# Focal length and aperture of a parabolic compound refractive lens

## 1. Beside $n=1-\delta+i\beta$: the signs and the factor in $\mu=2k\beta$

**Problem.** A monochromatic X-ray wave of wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and angular frequency $\Omega=ck$ crosses a thickness $w$ of a homogeneous material. By what factor does its amplitude differ from that of a wave that crosses the same distance in vacuum?

**Solution.** Waves are scalar and are written as $e^{i(nkz-\Omega t)}$. For the real part of $n$ the electrons, of number density $n_e$, are taken as free. A field $E$ displaces each by $eE/(m_e\Omega^2)$, which gives the relative permittivity $1-\Omega_p^2/\Omega^2$ with $\Omega_p^2=n_ee^2/(\varepsilon_0m_e)$. For $\Omega_p\ll\Omega$ its square root is $1-\delta$, with

$$\delta=\frac{\Omega_p^2}{2\Omega^2}=\frac{n_er_e\lambda^2}{2\pi},\qquad r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2}. \tag{1}$$

The imaginary part of $n$ damps the amplitude as $e^{-k\beta z}$ and the intensity as $e^{-\mu z}$, so $\mu=2k\beta$. Absorbed and scattered photons both count as lost and both enter $\mu$. With reflections at the surfaces left out, the factor is

$$e^{i(n-1)kw}=e^{-ik\delta w}\,e^{-\mu w/2}. \tag{2}$$

The material shortens the optical path by $\delta w$. A converging lens must shorten the path most for the outer rays, which have farthest to go to the focus. It is therefore concave, and it attenuates least on its axis.

## 2. Beside $f=R/(2N\delta)$: where the 2 comes from

**Problem.** A plate of thickness $\ell$ has two coaxial paraboloidal hollows with surfaces $z=\pm[d/2+r^2/(2R)]$. Here $r$ is the distance from the axis, $R$ the radius of curvature at the apex and $d$ the web left between the apices. Find the focal length of $N$ such lenses in contact.

**Solution.** The hollows reach the faces of the plate at the rim radius $R_0$, and a stop blocks $r>R_0$. One lens has the thickness

$$w(r)=d+\frac{r^2}{R},\qquad R_0^2=R(\ell-d). \tag{3}$$

The incident wave is plane, of unit amplitude, and runs along the axis. Rays are paraxial. In Problems 2 to 4 the stack is *thin*: a ray keeps its height $r$ through all $N$ lenses. By (2) the exit wave is

$$u(r)=\exp\left[-\left(ik\delta+\frac{\mu}{2}\right)N\left(d+\frac{r^2}{R}\right)\right]. \tag{4}$$

A wave converging to a point at distance $f$ has the phase $-k\sqrt{f^2+r^2}\simeq-kf-kr^2/(2f)$. Equal coefficients of $r^2$ require

$$f=\frac{R}{2N\delta}. \tag{5}$$

Snell's law shows that $2N$ counts the surfaces. At height $r$ the angle of incidence $\chi$ obeys $\tan\chi=r/R$. The relation $\sin\chi=(1-\delta)\sin(\chi+\Delta)$ gives the deflection $\Delta=\delta\tan\chi=\delta r/R$ to first order in $\delta$, and each exit surface adds the same amount. The total, $2N\delta r/R$, equals $r/f$. This step requires $\delta\tan^2\chi\ll1$ but no small $\chi$: the slope of a parabola is proportional to $r$ on its steep flanks as well.

## 3. Beside $\sigma=\sqrt{f\delta/\mu}$: the rms of what?

**Problem.** Find the intensity transmission of the thin stack, its width, the fraction of the power that passes, and the numerical aperture.

**Solution.** The squared modulus of (4) is

$$|u|^2=\mathcal T_0\,e^{-\mu Nr^2/R}=\mathcal T_0\,e^{-r^2/(2\sigma^2)},\qquad \mathcal T_0=e^{-\mu Nd}.$$

Comparing exponents and using $R/(2N)=f\delta$ from (5) gives

$$\sigma^2=\frac{R}{2\mu N}=\frac{f\delta}{\mu}. \tag{6}$$

Thus $\sigma$ is the rms value of *one Cartesian coordinate*, weighted with the *intensity*. The rms of $r$ is $\sqrt2\,\sigma$, and the amplitude falls as $e^{-r^2/(4\sigma^2)}$. The webs lower the transmission and leave its width unchanged.

Averaging $|u|^2$ over the disc $r\le R_0$ gives the transmitted fraction of the power that enters the stop:

$$\eta=\mathcal T_0\,\frac{1-e^{-p}}{p},\qquad p=\frac{R_0^2}{2\sigma^2}=\mu N(\ell-d). \tag{7}$$

The stop cuts off the fraction $e^{-p}$ of the power of the full Gaussian. The aperture is called *absorption-limited* when $p\gg1$, and the Gaussian is then continued to infinite $r$.

A ray at transverse coordinate $x$ leaves with slope $-x/f$. Define the numerical aperture $\mathrm{NA}_\sigma$ as the rms exit slope in one transverse direction. Then

$$\mathrm{NA}_\sigma=\frac{\sigma}{f}=\sqrt{\frac{\delta}{\mu f}}. \tag{8}$$

At fixed $f$ neither $R$ nor $N$ appears. With fixed cross sections per atom, $\delta$ and $\mu$ are both proportional to the density, which cancels as well. A denser form of the same element reaches the same $f$ with fewer lenses of a given shape, and has the same $\mathrm{NA}_\sigma$.

## 4. Beside the numerical aperture: spot size and depth of focus

**Problem.** For the absorption-limited thin stack under coherent illumination, find the width, the peak intensity and the depth of the focus.

**Solution.** At distance $z$ behind the stack and distance $\rho$ from the axis, the Fresnel integral for a rotationally symmetric wave is

$$U(\rho,z)=\frac{k}{iz}\,e^{ik\rho^2/(2z)}\int_0^\infty u(r)\,e^{ikr^2/(2z)}J_0\!\left(\frac{k\rho r}{z}\right)r\,dr.$$

The exponentials in the integrand combine into a constant times $e^{-ar^2}$, and

$$\int_0^\infty e^{-ar^2}J_0(qr)\,r\,dr=\frac{e^{-q^2/(4a)}}{2a},\qquad a=\frac{1}{4\sigma^2}+\frac{ik}{2}\left(\frac1f-\frac1z\right).$$

At $z=f$ the coefficient $a$ is real. With $\gamma=f/(2k\sigma^2)$, which equals $\beta/\delta$ by (6), the intensity is

$$|U|^2=\frac{\mathcal T_0}{\gamma^2}\,e^{-\rho^2/(2s^2)},\qquad s=\frac{f}{2k\sigma}=\frac{\lambda}{4\pi\,\mathrm{NA}_\sigma}. \tag{9}$$

The full width at half maximum is $2\sqrt{2\ln2}\,s$. The peak gain is $\mathcal T_0(\delta/\beta)^2$. Ending the integral at $R_0$ would multiply the amplitude at the centre by $1-e^{-p/2}$.

On the axis put $\zeta=z/f$. The same integral gives

$$\frac{\mathcal T_0}{|U(0,z)|^2}=\gamma^2\zeta^2+(\zeta-1)^2=(1+\gamma^2)\left(\zeta-\frac{1}{1+\gamma^2}\right)^2+\frac{\gamma^2}{1+\gamma^2}.$$

The axial intensity is a Lorentzian. To first order in $\gamma$ it is centred on $f$ and has the half width at half maximum

$$z_R=f\,\frac{\beta}{\delta}. \tag{10}$$

This length serves below as the depth of focus.

## 5. Beside $\omega=\sqrt{2\delta/(R\ell)}$: from separate lenses to a guide

**Problem.** Let the ray height change along the stack, whose length is $L=N\ell$. Treat each plate as a thin lens of focal length $f_1=R/(2\delta)$ at its midplane. Find the ray paths and the position of the focus.

**Solution.** A ray in a plane through the axis is the column $(r,r')$, with $r$ now signed and $r'=dr/dz$. One cell consists of a drift $\ell/2$, the lens and another drift $\ell/2$. The product of the three matrices is

$$M=\begin{pmatrix}1-\ell/(2f_1)&\ell-\ell^2/(4f_1)\\-1/f_1&1-\ell/(2f_1)\end{pmatrix}.$$

For $\ell<4f_1$ set $\cos\theta=1-\ell/(2f_1)$ and $\Lambda=f_1\sin\theta$. The off-diagonal elements become $\Lambda\sin\theta$ and $-\sin\theta/\Lambda$, and the addition theorems give, by induction,

$$M^N=\begin{pmatrix}\cos N\theta&\Lambda\sin N\theta\\-\sin N\theta/\Lambda&\cos N\theta\end{pmatrix}.$$

Define

$$\omega=\frac{1}{\sqrt{f_1\ell}}=\sqrt{\frac{2\delta}{R\ell}}, \tag{11}$$

a phase advance per unit length. Then $2\sin(\theta/2)=\omega\ell$ and $\Lambda=\cos(\theta/2)/\omega$. In the continuum limit $\omega\ell\ll1$, used from here on, $N\theta\to\omega L$ and $\Lambda\to1/\omega$. The matrix $M^N$ becomes the solution of the oscillator equation $r''=-\omega^2r$.

A ray that enters parallel to the axis at height $r_0$ follows

$$r(z)=r_0\cos\omega z,\qquad r'(z)=-\omega r_0\sin\omega z. \tag{12}$$

Let $\varphi=\omega L$, with $0<\varphi\le\pi/2$. The focal length $F$, defined as the entrance height over the magnitude of the exit slope, and the distance $z_b$ from the exit to the focus are

$$F=\frac{1}{\omega\sin\varphi},\qquad z_b=\frac{\cot\varphi}{\omega}. \tag{13}$$

Since $f=1/(\omega^2L)$ and $\varphi^2=L/f$, expansion in $\varphi$ gives $F=f\varphi/\sin\varphi\simeq f+L/6$. The thin-stack premise therefore means $L\ll f$. Measured from the centre of the stack, the focus lies at

$$\frac L2+z_b=f\left(\frac{\varphi^2}{2}+\varphi\cot\varphi\right)\simeq f+\frac L6 .$$

To place the focus within its depth by (5) takes the stronger condition $L/6<z_R$.

## 6. Beside $\mathrm{NA}\lesssim\sqrt{2\delta}$: why smaller radii do not raise this bound

**Problem.** By (11), reducing $R$ strengthens the guide. Find the largest angle that a stack of identical lenses can give to a collimated beam, leaving absorption aside.

**Solution.** By (12) the slope is largest for the rim ray, $r_0=R_0$, after a quarter period,

$$L_q=\frac{\pi}{2\omega}.$$

There $F=1/\omega$ and the focus lies in the exit face. Further lenses carry the rays across the axis and cannot raise the slope above $\omega R_0$. Inserting $R_0$ from (3) gives

$$\mathrm{NA}_{\rm rim}=\omega R_0=\sqrt{2\delta\left(1-\frac d\ell\right)}<\sqrt{2\delta}. \tag{14}$$

The radius $R$ cancels: at fixed plate thickness $\omega$ grows as $R^{-1/2}$ while the opening shrinks as $R^{1/2}$.

The same bound follows from the index averaged over a cell, $\bar n(r)=1-\delta w(r)/\ell$. It is independent of $z$, so Snell's law conserves $\bar n\cos\psi$, where $\psi$ is the angle between ray and axis. The rim ray starts with $\bar n=1-\delta$ and $\psi=0$, and meets the axis where $\bar n=1-\delta d/\ell$. Hence $\cos\psi=(1-\delta)/(1-\delta d/\ell)$, and $\psi^2=2\delta(1-d/\ell)$ to first order in $\delta$. For $d\to0$ the condition is $\cos\psi=1-\delta$, which defines the critical angle of total external reflection.

The premises of (14) are identical lenses, collimated input and $\omega\ell\ll1$. It bounds the slope of the outermost ray, whereas (8) gives an rms slope.

## 7. Between the two apertures: absorption in a thick stack

**Problem.** Equation (8) grows without bound as $f\to0$, while (14) is finite. Join the two by following the attenuation along the rays (12).

**Solution.** The fraction of the path that lies in material is $w(r)/\ell$. The attenuation exponent of a ray is therefore

$$\frac{\mu}{\ell}\int_0^L\left(d+\frac{r_0^2}{R}\cos^2\omega z\right)dz=\mu Nd+\frac{\mu r_0^2}{2\omega R\ell}\,(\varphi+\sin\varphi\cos\varphi).$$

The transmission is again Gaussian in the entrance height. With $R\ell=2\delta/\omega^2$ its variance is

$$\sigma_L^2=\frac{2\delta}{\mu\omega\,(\varphi+\sin\varphi\cos\varphi)}. \tag{15}$$

For $R_0^2\gg2\sigma_L^2$ the rms exit slope is $\sigma_L/F$, so

$$\mathrm{NA}_\sigma^2=\frac{2\delta\omega}{\mu}\,g(\varphi),\qquad g(\varphi)=\frac{\sin^2\varphi}{\varphi+\sin\varphi\cos\varphi}. \tag{16}$$

For small $\varphi$, $g\simeq\varphi/2$ and $\omega\varphi=1/f$, which returns (8). The derivative

$$g'(\varphi)=\frac{2\varphi\sin\varphi\cos\varphi}{(\varphi+\sin\varphi\cos\varphi)^2}$$

is positive for $0<\varphi<\pi/2$. Each added lens thus raises $\mathrm{NA}_\sigma$ up to the quarter period, where $g=2/\pi$ and

$$\mathrm{NA}_{\sigma,\max}=\sqrt{\frac{4\delta\omega}{\pi\mu}}=\sqrt{\frac{2\delta}{\mu L_q}}. \tag{17}$$

At that length $R_0^2/\sigma_L^2=\mu L_q(1-d/\ell)$, which is also the square of the ratio of (14) to (17). If this number is large, absorption sets the aperture and (17) lies below the bound. If it is small, the opening transmits almost uniformly, the Gaussian cannot be continued beyond the rim, and (14) sets the aperture.

## 8. Beside $\mu$: what the absorbed power does to the focus

**Problem.** A beam of power $P$ fills the opening uniformly. The part $\mu_a$ of the attenuation coefficient deposits heat. Each lens is a disc of outer radius $b$ and constant thermal conductivity $\kappa$, joined at its edge to a heat sink through a thermal resistance $\mathcal R$. Find the steady temperature rise of the first lens and the resulting shift of the focus of a thin stack.

**Solution.** The temperature is taken to depend on $r$ alone, and no heat leaves through the faces. With the irradiance $S=P/(\pi R_0^2)$, the heat deposited per unit area is $S(\mu_a/\mu)(1-e^{-\mu w})\le\mu_aSw$. Using the right-hand side gives an upper bound on the temperature. The heat generated inside radius $r$ is then

$$Q(r)=2\pi\mu_aS\int_0^rw(\tilde r)\,\tilde r\,d\tilde r=\pi\mu_aSr^2\left(d+\frac{r^2}{2R}\right),$$

and the total is $Q_0=Q(R_0)=\mu_aP(\ell+d)/2$. The heat $Q(r)$ flows through the area $2\pi rw(r)$, so Fourier's law reads

$$-\frac{dT}{dr}=\frac{Q(r)}{2\pi\kappa rw(r)}=\frac{\mu_aSr}{4\kappa}\left(1+\frac{Rd}{Rd+r^2}\right).$$

Integrate from the axis to $R_0$ and use $1+R_0^2/(Rd)=\ell/d$. Beyond $R_0$ the constant flow $Q_0$ crosses a plate of thickness $\ell$ and then the resistance $\mathcal R$. The axis lies above the sink by

$$\Delta T=\frac{\mu_aP}{8\pi\kappa}\left(1+\frac{d}{\ell-d}\ln\frac\ell d\right)+\frac{Q_0}{2\pi\kappa\ell}\ln\frac{b}{R_0}+Q_0\mathcal R. \tag{18}$$

For the optical effect, let each lens keep its position and expand freely and uniformly according to its axial temperature, with a constant linear expansion coefficient $\alpha>0$. The radius $R$ grows by the factor $1+\alpha\Delta T$. The electron density, and with it $\delta$, falls by the cube of that factor. Hence $f_1=R/(2\delta)$ grows by $(1+\alpha\Delta T)^4\simeq1+4\alpha\Delta T$.

The reciprocal focal lengths of a thin stack add, so to first order $\Delta f/f$ is $4\alpha$ times the mean rise of the lenses. At every radius a later lens receives less irradiance than the first, and its rise is smaller than (18). With (10),

$$\frac{\Delta f}{f}\le4\alpha\Delta T,\qquad\frac{\Delta f}{z_R}\le4\alpha\Delta T\,\frac{\delta}{\beta}. \tag{19}$$

The ratio $\delta/\beta$ that raises the gain in (9) also tightens the tolerance on temperature.

## 9. The numbers: a model diamond stack at 20 keV under heat load

**Problem.** A stack has $N$ = 50 lenses with $R$ = 100 µm, $\ell$ = 1 mm, $d$ = 20 µm and $b$ = 3 mm. A collimated coherent beam of 20 keV photons carries 100 W into the opening, and the sink is at 200 K.

The material is a model of diamond, made of carbon atoms of mass 12 amu with 6 electrons each. Its assumed parameters are a density of 3.5 g/cm³, $\mu$ = 1.5 cm⁻¹, $\mu_a$ = 0.8 cm⁻¹ and $\kappa$ = 2000 W/(m K). The assumed resistance of each mount is $\mathcal R$ = 2 K/W. For $\alpha$ take the compiled value for diamond at 200 K, 0.4 ppm/K (Kaye and Laby Online, NPL), held constant over the rise. All results belong to this model.

Find the focal length, the aperture and the focus. Decide whether absorption or the rim limits the aperture, and whether heating moves the focus by more than its depth.

**Solution.** *Optical constants.* The wavelength is 0.620 Å and the electron density is 1.05 × 10²⁴ cm⁻³. Equation (1) gives $\delta$ = 1.82 × 10⁻⁶, and $\beta=\mu/(2k)$ = 7.40 × 10⁻¹⁰, so $\delta/\beta$ = 2450. One lens has $f_1$ = 27.5 m and $R_0$ = 313 µm. At the rim $\delta\tan^2\chi$ = 1.8 × 10⁻⁵, which meets the condition of Problem 2.

*Thin stack.* Equations (5) and (6) give $f$ = 0.551 m and $\sigma$ = 81.6 µm. With $p$ = 7.35 the stop removes the fraction 6.4 × 10⁻⁴ of the Gaussian power, so the aperture is absorption-limited. The axial transmission is $\mathcal T_0$ = 0.861, and the transmitted fraction of the beam is $\eta$ = 0.117.

By (9) the Gaussian focus has a full width at half maximum of 78.3 nm and a peak gain of 5.2 × 10⁶; the stop multiplies the central amplitude by 0.975. The depth of focus is $z_R$ = 0.224 mm.

*Guide.* Equation (11) gives $\omega$ = 6.03 m⁻¹. Since $\omega\ell$ = 0.0060, the continuum limit applies. The stack has $\varphi$ = 0.301, and a quarter period takes about 261 lenses. Equations (13) and (15) to (17) give the last two columns:

| Quantity | Thin stack | Same stack as a guide | Quarter period |
|---|---|---|---|
| Length (mm) | 50 | 50 | 261 |
| Focal length (m) | 0.551 | 0.559 | 0.166 |
| Rms aperture (µm) | 81.6 | 82.9 | 50.6 |
| $\mathrm{NA}_\sigma$ | 1.48 × 10⁻⁴ | 1.48 × 10⁻⁴ | 3.05 × 10⁻⁴ |

The guide puts the focus 8.23 mm farther from the centre of the stack than $f$. This is 37 times the depth of focus, although $F$ exceeds $f$ by just 1.5 %.

The rim bound is $\mathrm{NA}_{\rm rim}$ = 0.00189, against $\sqrt{2\delta}$ = 0.00191. Because $\mu L_q(1-d/\ell)$ = 38.3, the rms slope stays below a fifth of the rim bound even at the quarter period. Absorption limits the aperture there too.

The thin-stack aperture (8) and the guide aperture (16) are compared in the plot with the slope $\omega R_0\sin\varphi$ of the rim ray, as lenses of the same shape are added at 20 keV up to the quarter period. The two rms slopes nearly coincide at $N$ = 50, and at the quarter period the thin-stack formula is too high by only 11 %. The slope of the rim ray levels off at the bound (14), while the rms slope of the guide levels off a factor of 6.2 below it.

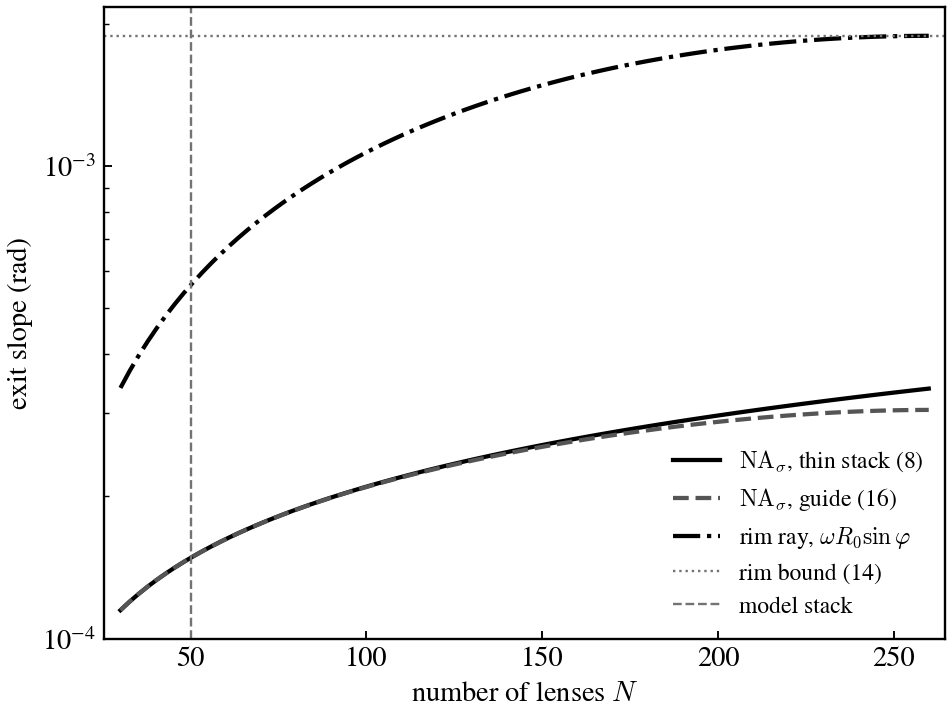

*Heat load.* The first lens takes up at most $Q_0$ = 4.08 W. The three terms of (18) are 0.17 K across the opening, 0.73 K across the surrounding plate and 8.2 K across the mount, in all $\Delta T$ = 9.1 K. The mount supplies most of the rise, and the variation across the opening is less than a tenth of it.

By (19) the focal length grows by at most 8.0 µm, which is 0.036 of $z_R$. Under 100 W the focus of the model stack therefore moves by less than a tenth of its depth.